# Spin delivery and fan-out in an all-spin interconnect

**The statement and its premises.** A spin current $I_s$ enters a uniform nonmagnetic channel at $x=0$. An ideal spin sink sits at $x=L$, and $\lambda$ is the spin diffusion length. The sink receives $I_s/\cosh(L/\lambda)$. If $N$ identical branches of length $L$ start at the injector, each sink receives

$$\frac{I_L}{I_s}=\frac{1}{N\cosh \ell},\qquad \ell=\frac{L}{\lambda}. \tag{1}$$

The premises are steady one-dimensional diffusion, one spin axis, and equal conductivities for both spins. Spin current is counted in amperes, $I=I_\uparrow-I_\downarrow$. The accumulation $v=(V_\uparrow-V_\downarrow)/2$ is half the difference of the spin-resolved electrochemical potentials, expressed as voltages. With resistivity $\rho$ and cross-section $A$,

$$I=-\frac{A}{\rho}\frac{dv}{dx},\qquad \frac{dI}{dx}=-\frac{v}{R_\lambda\lambda},\qquad R_\lambda=\frac{\rho\lambda}{A}.$$

Together these give $v''=v/\lambda^2$. The conditions $I(0)=I_s/N$ and $v(L)=0$ select

$$v(x)=\frac{I_sR_\lambda}{N}\,\frac{\sinh[(L-x)/\lambda]}{\cosh\ell},$$

and the current at $x=L$ is (1).

**The numbers used below.** The example is a model metal line with $L=$ 200 nm and fan-out $N=$ 2. Its assumed parameters are $\lambda=$ 400 nm, $\rho=$ 20 Ω nm, width 100 nm and thickness 50 nm. Hence $\ell=$ 0.500 and $R_\lambda=$ 1.60 Ω. Each sink receives a fraction 0.443 of $I_s$. All numerical results belong to this model.

**Why resistivity and cross-section are absent.** The candidate variables are $I_s$, $L$, $\lambda$, $\rho$, $A$ and $N$. The equations are linear, so $I_L$ is proportional to $I_s$. The cross-section enters through $\rho/A$, and $R_\lambda$ is then the one resistance in the problem. With no second resistance to form a ratio, it drops out, and $I_L/I_s$ depends on $\ell$ and $N$ alone. A sink or an injector of finite resistance supplies the missing ratio and brings $\rho/A$ back.

**Short channel: why the loss is quadratic.** To lowest order the current is constant along a single channel, so $v=I_sR_\lambda(L-x)/\lambda$. Integrating the relaxation rate gives the lost fraction

$$\frac{1}{I_s}\int_0^L\frac{v}{R_\lambda\lambda}\,dx=\int_0^L\frac{L-x}{\lambda^2}\,dx=\frac{\ell^2}{2}.$$

One factor of $\ell$ comes from the length over which spins relax, the other from the accumulation needed to drive the current. The next term follows from the series of the hyperbolic cosine:

$$\frac1{\cosh\ell}=1-\frac{\ell^2}{2}+\frac{5\ell^4}{24}-\dots$$

**Long channel: where the factor 2 comes from.** Rewriting the same function gives

$$\frac1{\cosh\ell}=\frac{2e^{-\ell}}{1+e^{-2\ell}}=2e^{-\ell}\left(1-e^{-2\ell}+\dots\right).$$

In an infinitely long channel the current passing $x=L$ would be $I_se^{-\ell}$. The ideal sink forces $v(L)=0$, which adds a reflected accumulation of opposite sign. Its gradient has the same sign as that of the incoming wave, so the current at the sink doubles.

**Where short becomes long.** Both limiting forms, $1$ and $2e^{-\ell}$, lie above $1/\cosh\ell$. They cross at $\ell=\ln2$, here at $L=$ 277 nm, where the true value is $4/5$. Below the crossing the ratio of the true value to $1$ falls with $\ell$. Above it the ratio to $2e^{-\ell}$ rises. The smaller of the two forms therefore overestimates delivery by at most a factor $5/4$.

The exact fraction $1/\cosh\ell$ is compared with its limiting forms $1$ and $2e^{-\ell}$ in the figure, for a single channel ($N=1$) with an ideal sink. The exact curve leaves the constant as $\ell$ grows and approaches the exponential from below. Its gap to the lower of the two forms is widest where they cross.

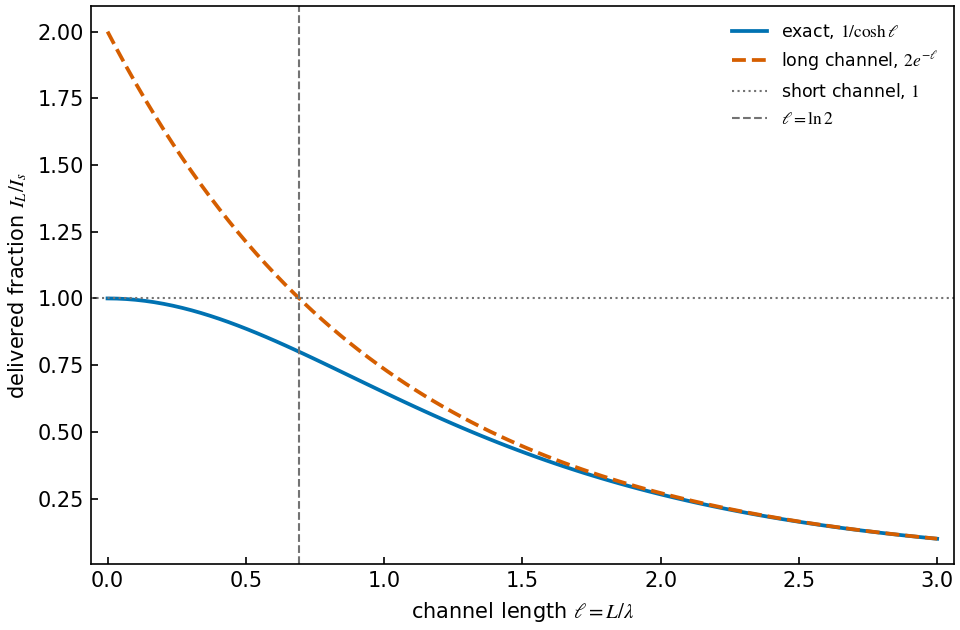

Other criteria give other lengths:

| Criterion | Condition | Length in the model (nm) |
|---|---|---|
| Limiting forms cross | $\ell=\ln2$ | 277 |
| Half of the current arrives | $\ell=\ln(2+\sqrt3)$ | 527 |
| Sensitivity to $\lambda$ reaches one | $\ell\tanh\ell=1$ | 480 |

The last line uses

$$\frac{\partial\ln I_L}{\partial\ln\lambda}=\ell\tanh\ell,$$

which tends to $\ell^2$ for short channels and to $\ell$ for long ones. In the model it equals 0.231: a small relative change in $\lambda$ reaches the sink multiplied by this number.

**Does splitting itself cost spin?** Under the premises of (1) it does not. The sum over all sinks is $I_s/\cosh\ell$ for every $N$. Each branch carries $1/N$ of the current and $1/N$ of the accumulation, while the number of places where spins relax is multiplied by $N$. Fan-out divides the delivered current and leaves the total loss unchanged.

**"Starting at the injector" matters.** Let a common trunk of length $a\lambda$ precede $N$ branches of length $b\lambda$, with $a+b=\ell$ and with the same $\rho$, $\lambda$ and $A$ throughout. At the junction $v$ is continuous and the currents add. For unit current at each sink, a branch has $v=R_\lambda\sinh b$ and $I=\cosh b$ at the junction. Carrying $v$ and the total current $N\cosh b$ back through the trunk gives

$$\frac{I_s}{I_L}=N\cosh a\cosh b+\sinh a\sinh b=\frac{(N+1)\cosh\ell+(N-1)\cosh(a-b)}2. \tag{2}$$

Both $a=0$ and $b\to0$ return $N\cosh\ell$. For $N>1$ the minimum lies at $a=b$: delivery is greatest when the line splits halfway. Relative to splitting at the injector, the gain is

$$G=\frac{2N\cosh\ell}{(N+1)\cosh\ell+N-1}.$$

For short lines $G\approx1+(N-1)\ell^2/(4N)$, and for long lines $G\to2N/(N+1)$. The excess $G-1$ reaches half its limiting value at $\cosh\ell=(3N+1)/(N+1)$, which is $L=$ 596 nm in the model. At $L=$ 200 nm the halfway split raises the fraction per sink from 0.443 to 0.456.

**What "ideal" and "fixed" demand.** Give each sink a spin resistance $R_L$, so that $v(L)=R_LI_L$. Let the injector node also leak a current $v(0)/R_S$ back into the source, with $I_s$ now the total supplied to the node. Define $r=R_L/R_\lambda$ and $g=R_\lambda/R_S$. Integrating back from a sink gives

$$I(0)=I_L(\cosh\ell+r\sinh\ell),\qquad v(0)=R_\lambda I_L(\sinh\ell+r\cosh\ell).$$

For branches starting at the injector, the balance $I_s=NI(0)+v(0)/R_S$ then yields

$$\frac{I_L}{I_s}=\frac1{N(\cosh\ell+r\sinh\ell)+g(\sinh\ell+r\cosh\ell)}. \tag{3}$$

To first order in $r$ and $g$,

$$\frac{I_L}{I_s}\approx\frac{1}{N\cosh\ell}\left[1-\left(r+\frac gN\right)\tanh\ell\right].$$

With assumed values $R_L=$ 0.2 Ω and $R_S=$ 8 Ω, the full expression gives 0.3972 and the first-order form gives 0.3973.

**The sink's crossover.** Set $g=0$. Delivery falls to half its ideal-sink value at $r\tanh\ell=1$, that is, at

$$R_L=R_\lambda\coth\ell.$$

This is 3.46 Ω in the model. For short channels the crossover resistance tends to $\rho\lambda^2/(AL)$ and for long ones to $R_\lambda$. A short channel thus tolerates a poorer sink, because it offers less volume for competing relaxation. Far beyond the crossover,

$$\frac{I_L}{I_s}\approx\frac{1}{Nr\sinh\ell}\left(1-\frac{\coth\ell}{r}\right).$$

A small nonzero $r$ also changes the short-channel law. The denominator factor becomes $1+r\ell+\ell^2/2+\dots$, so the first loss is linear in length. The linear and quadratic terms are equal at $L=2r\lambda=2R_LA/\rho$, a length without $\lambda$. Here it is 100 nm, shorter than the channel, so the quadratic term is the larger of the two.

**The source's crossover.** Set $r=0$. The $N$ branches together present the resistance $R_\lambda\tanh\ell/N$ to the injector. Delivery is half the fixed-current value when $R_S$ equals this resistance, 0.370 Ω in the model. For much smaller $R_S$,

$$\frac{I_L}{I_s}\approx\frac{1}{g\sinh\ell}\left(1-\frac{N\coth\ell}{g}\right).$$

The leading term does not contain $N$: the source now fixes the accumulation, and a further branch draws its own current. In terms of fan-out the crossover is $N=g\tanh\ell$. Its value here, 0.0924, lies below one, so even a single branch is on the fixed-current side.

**Cross-section has an optimum.** Hold $\rho$, $\lambda$, $L$, $R_L$ and $R_S$ fixed and vary $A$. The denominator of (3) contains $NR_L/R_\lambda+R_\lambda/R_S$, multiplied by $\sinh\ell$, and its other terms do not depend on $A$. A wide channel makes the sink look resistive, and a narrow one sends spin back into the source. The minimum lies at

$$R_\lambda=\sqrt{NR_LR_S},\qquad A=\frac{\rho\lambda}{\sqrt{NR_LR_S}}.$$

The optimum does not depend on $L$ and scales as $N^{-1/2}$. The model gives 1.79 Ω, or an area of 4470 nm² per branch.

**Reach against fan-out.** Return to ideal ends and branches starting at the injector. Let each receiver need at least $I_c$, and define $q=I_s/(NI_c)$. For $q\ge1$, equation (1) allows lengths up to

$$L_{\max}=\lambda\,\mathrm{arcosh}\,q.$$

Near threshold, inverting $q-1=\ell^2/2+\ell^4/24+\dots$ gives

$$\frac{L_{\max}}\lambda\approx\sqrt{2(q-1)}\left(1-\frac{q-1}{12}\right).$$

For large $q$, expanding $\ln(q+\sqrt{q^2-1})$ gives

$$\frac{L_{\max}}\lambda\approx\ln(2q)-\frac1{4q^2}.$$

In this second regime, doubling the fan-out shortens the reach by $\lambda\ln2$ to leading order. The leading forms $\sqrt{2(q-1)}$ and $\ln(2q)$ are both upper bounds, since $\cosh\ell\ge1+\ell^2/2$ and $\cosh\ell\ge e^\ell/2$. They cross at $q=$ 1.87.

For an assumed drive of 0.1 mA and an assumed threshold of 0.02 mA, $q=$ 2.50, on the logarithmic side. The reach is 627 nm at fan-out 2. At the channel length of 200 nm, the largest permitted fan-out is the integer part of $I_s/(I_c\cosh\ell)$, which is 4.